# Two light waves and one missing boundary condition: Pekar reflectivity

When an exciton has finite mass, one frequency drives two transverse waves in a crystal. Maxwell's boundary conditions then leave one amplitude undetermined, and the condition imposed on the exciton polarization at the surface enters the reflectivity. The derivation below treats normal incidence on a ZnSe epilayer on GaAs. Pause at each **Predict** before reading on.

## 1. Premises and conventions

Fields vary as $e^{-i\omega t}$. Vacuum fills $z<0$ and the crystal $z>0$. All fields depend on $z$ alone, and $E$ points along $x$. We write $k_0=\omega/c$.

1. The crystal is isotropic and nonmagnetic, with a real background dielectric constant $\varepsilon_b>0$.
2. One exciton branch has energy $\hbar\omega_T+\hbar^2k^2/2M$, with $M>0$, and amplitude damping rate $\gamma>0$.
3. The exciton polarization $P$, which excludes the background polarization, obeys the resonant equation
$$\left(\omega_T-\omega-i\gamma-\frac{\hbar}{2M}\frac{d^2}{dz^2}\right)P=\varepsilon_0\varepsilon_b\Delta\,E,\qquad \Delta>0.$$
4. This equation holds right up to $z=0$, so there is no exciton-free surface layer.
5. No wave returns from the GaAs side. The layer is thus treated as a half-space.

To identify $\Delta$, set $k=0$ and $\gamma=0$. The dielectric function is then $\varepsilon_b[1+\Delta/(\omega_T-\omega)]$, which vanishes at $\omega=\omega_T+\Delta$. So $\Delta$ is the longitudinal–transverse splitting in angular frequency.

## 2. How many waves?

Maxwell's equations give
$$\frac{d^2E}{dz^2}+k_0^2\left(\varepsilon_bE+\frac{P}{\varepsilon_0}\right)=0 .$$

**Predict.** Insert $E,P\propto e^{ink_0z}$. What is the degree of the resulting equation in $n^2$?

The wave equation gives
$$P=\varepsilon_0(n^2-\varepsilon_b)E. \tag{1}$$

In the exciton equation, the derivative term becomes $\beta n^2P$ with $\beta=\hbar k_0^2/2M=\hbar\omega^2/(2Mc^2)$. Define
$$d=\frac{\omega_T-\omega-i\gamma}{\beta},\qquad g=\frac{\Delta}{\beta}.$$

Substituting (1) and dividing by $\beta\varepsilon_0E$ gives
$$(n^2-\varepsilon_b)(n^2+d)=\varepsilon_bg, \tag{2}$$
or, expanded,
$$n^4+(d-\varepsilon_b)n^2-\varepsilon_b(d+g)=0 .$$

The equation is quadratic in $n^2$, with roots
$$n_{1,2}^2=\frac12\left[\varepsilon_b-d\pm\sqrt{(\varepsilon_b+d)^2+4\varepsilon_bg}\right]. \tag{3}$$

Each root gives two signs of $n$, hence four exponentials. We take $n_1\ne n_2$ from here on.

## 3. Which signs belong in the crystal?

**Predict.** Does damping make the imaginary part of $n^2$ positive for one root or for both?

Write $n^2=x+iy$ and $s=\gamma/\beta>0$, so that $\operatorname{Im}d=-s$. Since the right side of (2) is nonzero, neither factor on its left vanishes. We may therefore divide:
$$n^2-\varepsilon_b=\frac{\varepsilon_bg}{n^2+d}.$$

With $q=\varepsilon_bg/|n^2+d|^2>0$, the imaginary part reads
$$y=-q(y-s)\quad\Longrightarrow\quad y=\frac{qs}{1+q}>0 .$$

Both values of $n^2$ lie in the upper half-plane. Each therefore has one square root with positive real and imaginary parts. That root decays toward $z\to+\infty$, while its negative grows. Premise 5 selects the decaying waves:
$$E(z)=E_1e^{in_1k_0z}+E_2e^{in_2k_0z}.$$

## 4. Count the unknowns

In vacuum, take $E=e^{ik_0z}+re^{-ik_0z}$, where $r$ is the ratio of reflected to incident electric field at $z=0$. Tangential $E$ is continuous. Tangential $H$ is continuous too, because there is no surface current, and in these nonmagnetic media this makes $dE/dz$ continuous. Hence
$$1+r=E_1+E_2,\qquad 1-r=n_1E_1+n_2E_2. \tag{4}$$

**Predict.** Can these equations determine $r$?

They cannot: there are two equations for the three unknowns $r,E_1,E_2$. A condition on $P$ supplies the third.

If $E_1+E_2\ne0$, define
$$n_{\rm eff}=\frac{n_1E_1+n_2E_2}{E_1+E_2}.$$

Equations (4) then give $1-r=n_{\rm eff}(1+r)$, so that, for $1+n_{\rm eff}\ne0$,
$$r=\frac{1-n_{\rm eff}}{1+n_{\rm eff}}. \tag{5}$$

What remains is the ratio $E_2/E_1$.

## 5. Pekar's condition

Pekar's additional boundary condition is $P(0)=0$. By (1),
$$(n_1^2-\varepsilon_b)E_1+(n_2^2-\varepsilon_b)E_2=0 .$$

Both coefficients are nonzero by (2). With a common factor $C$, the solution is
$$E_1=C(n_2^2-\varepsilon_b),\qquad E_2=-C(n_1^2-\varepsilon_b).$$

**Predict.** Which factor will cancel from $n_{\rm eff}$?

The denominator is
$$E_1+E_2=C(n_2^2-n_1^2)=C(n_2-n_1)(n_1+n_2).$$

The numerator is
$$\begin{aligned}
n_1E_1+n_2E_2&=C\left[n_1n_2^2-n_1\varepsilon_b-n_2n_1^2+n_2\varepsilon_b\right]\\
&=C(n_2-n_1)(n_1n_2+\varepsilon_b).
\end{aligned}$$

The factor $n_2-n_1$ cancels, leaving
$$\boxed{n_{\rm eff}^{\rm Pekar}=\frac{n_1n_2+\varepsilon_b}{n_1+n_2}} \tag{6}$$

Both indices lie in the first quadrant, so $n_1+n_2$ and $n_1n_2$ have positive imaginary parts. Thus $n_1+n_2\ne0$. Also, $1+n_{\rm eff}^{\rm Pekar}$ has the nonzero numerator $n_1+n_2+n_1n_2+\varepsilon_b$. Equation (5) therefore applies.

## 6. Change only the surface condition

Now replace $P(0)=0$ by $dP/dz=0$ at $z=0$.

**Predict.** What extra factor does each wave acquire?

Differentiation brings down $ik_0n_j$. After removing the common factor $ik_0$,
$$n_1(n_1^2-\varepsilon_b)E_1+n_2(n_2^2-\varepsilon_b)E_2=0,$$
which is solved by
$$E_1=C'n_2(n_2^2-\varepsilon_b),\qquad E_2=-C'n_1(n_1^2-\varepsilon_b).$$

The two sums needed are
$$n_1E_1+n_2E_2=C'n_1n_2(n_2-n_1)(n_1+n_2),$$
$$E_1+E_2=C'(n_2-n_1)(n_1^2+n_1n_2+n_2^2-\varepsilon_b).$$

Therefore
$$\boxed{n_{\rm eff}^{\rm slope}=\frac{n_1n_2(n_1+n_2)}{n_1^2+n_1n_2+n_2^2-\varepsilon_b}} \tag{7}$$

The sum of the roots (3) is $n_1^2+n_2^2=\varepsilon_b-d$, so the denominator equals $n_1n_2-d$. Its imaginary part is positive, and it cannot vanish. Equation (5) gives $r$ whenever $1+n_{\rm eff}^{\rm slope}\ne0$.

## 7. A limit to test your understanding

**Predict.** Should the two surface conditions still disagree when $M\to\infty$?

Hold $\omega$, $\gamma$ and $\Delta$ fixed, and let $D=\omega_T-\omega-i\gamma$. Equation (2) multiplied by $\beta$ is
$$(n^2-\varepsilon_b)(\beta n^2+D)=\varepsilon_b\Delta .$$

As $\beta\to0$, one root tends to the local value
$$n_{\rm loc}^2=\varepsilon_b\left(1+\frac{\Delta}{D}\right).$$

The sum of the roots, $\varepsilon_b-D/\beta$, diverges, so the other root must diverge. Letting that index go to infinity in (6) and (7) leaves the finite index $n_{\rm loc}$ in both cases. The disagreement disappears in this limit.

## 8. Numerical illustration: a ZnSe layer on GaAs

For the model layer, set $\varepsilon_b$ equal to the high-frequency dielectric constant of ZnSe, 5.9 (compiled value, Rakita 2019). The electron mass is 0.13 $m_e$ (compiled value, Karazhanov 2005). With an assumed hole mass of 0.6 $m_e$, the exciton mass is $M$ = 0.730 $m_e$.

The remaining model parameters are an assumed $\hbar\omega_T$ = 2.8 eV, an assumed $\hbar\Delta$ = 1.5 meV and an assumed $\hbar\gamma$ = 0.2 meV. The photon energy is chosen 1 meV above $\hbar\omega_T$, between the transverse and longitudinal energies.

These inputs give $\hbar\beta$ = 0.0105 meV. Equation (3), with the signs chosen in Section 3, yields:

| Wave | Re $n$ | Im $n$ |
|---|---:|---:|
| 1 | 10.2 | 0.858 |
| 2 | 0.459 | 1.63 |

For a layer thickness $L$ = 1000 nm, a wave crossing the layer and returning, possibly as the other wave, acquires a propagation factor of magnitude at most
$$e^{-2k_0L\min(\operatorname{Im}n_1,\,\operatorname{Im}n_2)} .$$
Its value here is 2.63 × 10⁻¹¹. The calculation keeps premise 5 and omits the returning waves.

**Predict.** The bulk waves are now fixed. Will changing the surface condition alter the reflected power?

Using (5)–(7) and $R=|r|^2$:

| Model | Re $n_{\rm eff}$ | Im $n_{\rm eff}$ | $R$ |
|---|---:|---:|---:|
| $P(0)=0$ | 1.17 | 1.33 | 0.276 |
| $dP/dz=0$ at $z=0$ | 0.558 | 1.73 | 0.588 |
| Local limit, $M\to\infty$ | 0.503 | 1.69 | 0.607 |

For this model layer, Pekar's condition gives a reflectivity of 0.276, lower than the zero-slope value of 0.588. The first two rows share the same $n_1$, $n_2$ and $\varepsilon_b$, so their difference comes entirely from the condition imposed on the exciton polarization at the surface.

Section 6's step, changing only the surface condition, is repeated here across the resonance: $R$ is plotted against photon energy for both conditions and the local limit, with $\varepsilon_b$ = 5.9, $\hbar\Delta$ = 1.5 meV and $\hbar\gamma$ = 0.2 meV held fixed, and $M$ = 0.730 $m_e$ in the two finite-mass curves. Between the transverse and longitudinal energies, Pekar's condition gives the lowest reflectivity of the three. Toward both ends of the plotted range the curves draw together, so the surface condition matters most near the resonance.

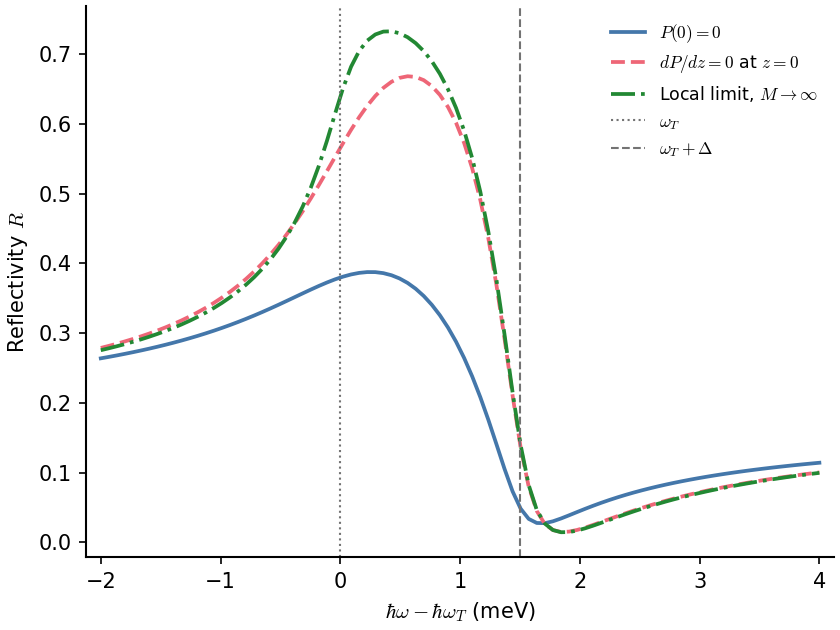

